The map in (c) can tell you whether a better insulator is worth it. Build up to it from (a), drawn for a parabolic band of mass 0.2 electron masses and degeneracy 2.

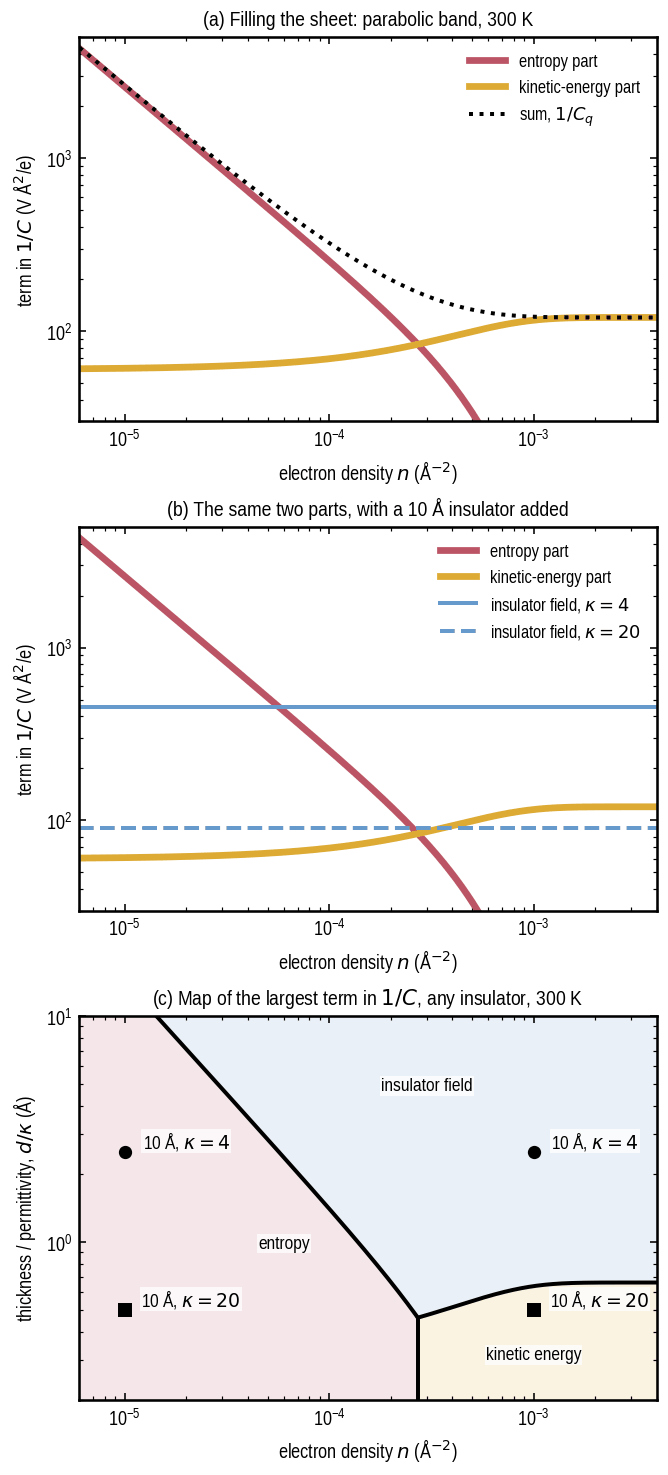

**(a) The sheet's share.** The dotted curve is what the sheet itself adds to $1/C$, with $C$ the capacitance per area. On the left it is mostly entropy: as the gas gets denser, each further electron adds less entropy. On the right it is kinetic energy, because newcomers must enter higher states.

**(b) The insulator's share.** Add the blue line. Replacing $\kappa=4$ by $\kappa=20$ at 10 Å lowers only this term, from about 450 to 90. At electron density $n=10^{-3}$ Å$^{-2}$, $C$ grows by

$$\frac{120+450}{120+90}\approx2.7.$$

Now put the dotted value at $10^{-5}$ in place of 120: the gain is little more than a tenth.

**(c) The decision.** Find your present device on the map. If your band's mass times degeneracy is $r$ times the one drawn, use $n/r$ and $r\,d/\kappa$ as coordinates. Outside the blue region, another term exceeds the insulator's, so the insulator supplies less than half of $1/C$. At that density, even infinite $\kappa$ couldn't double $C$. Compare the two circles.

The curves are for independent electrons in an ideally thin sheet at 300 K. Exchange and correlation can move the borders considerably.